In closed-shell coupled-cluster theory with single and double excitations, the amplitude $t_{ij}^{ab}$ describes two electrons moving from orbitals $i,j$ to $a,b$. It is found by repetition: project the equations onto excited states, divide what remains by the orbital-energy cost of the excitation, and subtract the result from $t_{ij}^{ab}$. A full projection combines two overlapping states, $\langle ai,bj|$ and $\langle aj,bi|$, with weights $p$ and $q$. We ask whether the first alone, suitably scaled, is good enough.

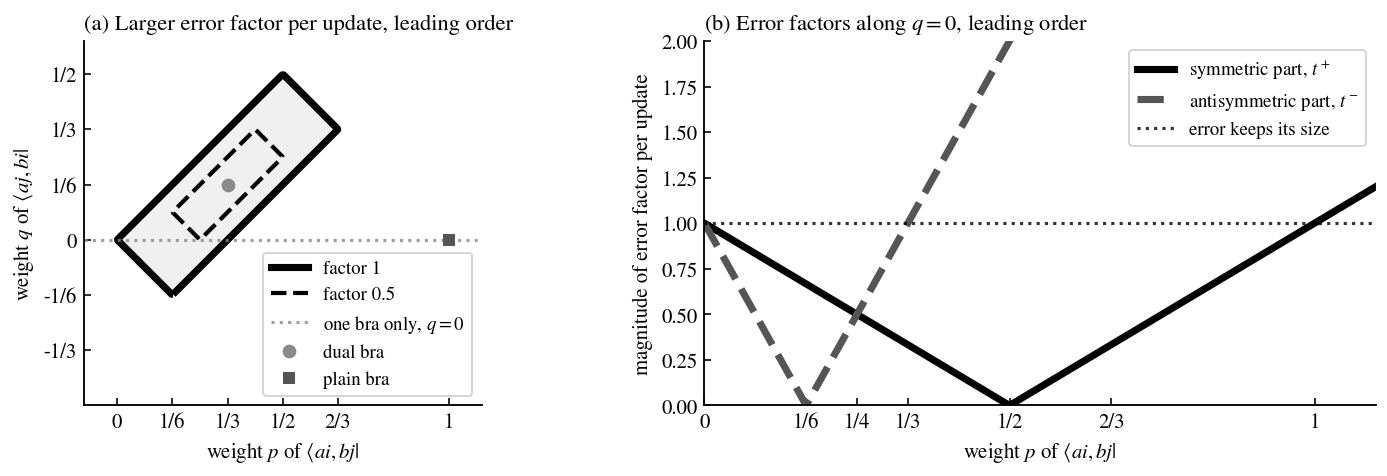

**Figure 1.** Convergence of the amplitude update for $i\neq j$, $a\neq b$, from the leading (orbital-energy) term of the equations only. **(a)** Contours of the larger of the two error factors; errors shrink inside the solid rectangle. The circle marks the dual bra, which isolates a single amplitude; the square marks the unscaled single projection. **(b)** Cut along $q=0$. The symmetric part $t^+$ of the amplitudes is unchanged when $i$ and $j$ are exchanged; the antisymmetric part $t^-$ changes sign. A factor below 1 means that the error shrinks.

The single projection converges for $0<p<1/3$, the stretch of the dotted line inside the solid rectangle in Fig. 1a. Figure 1b shows what sets the upper limit. From their common start, the dashed line reaches zero at one third of the $p$ that the solid line needs, because the overlap of the two states makes the projection three times as sensitive to antisymmetric errors. Beyond that zero the update overshoots, and the antisymmetric error changes sign each time. At $p=1/3$ it no longer shrinks, although the symmetric error still does. With no scaling at all, $p=1$, the dashed line has long left the frame; continued at its slope of 6 per unit of $p$, it gives $6\,(1-1/6)=5$, a fivefold growth per update.

The best compromise lies where the two lines cross. The height of that crossing, raised to the tenth power, is about one thousandth, so ten updates gain three decimal places. No other scaling of the single projection does as well: in Fig. 1a the dashed rectangle touches the dotted line at one corner only. The choice need not be exact, however. Both curves stay below 0.75 from $p\approx0.13$ to $p\approx0.29$, and even at the ends of this range about 24 updates achieve the same reduction. The dual bra removes both errors in one step at this order, but the simpler projection costs only speed: for any nonzero $p$, its equations have the same solution. The terms neglected here can shift these limits in a real molecule, so a value near the crossing is a safer choice than one near $1/3$.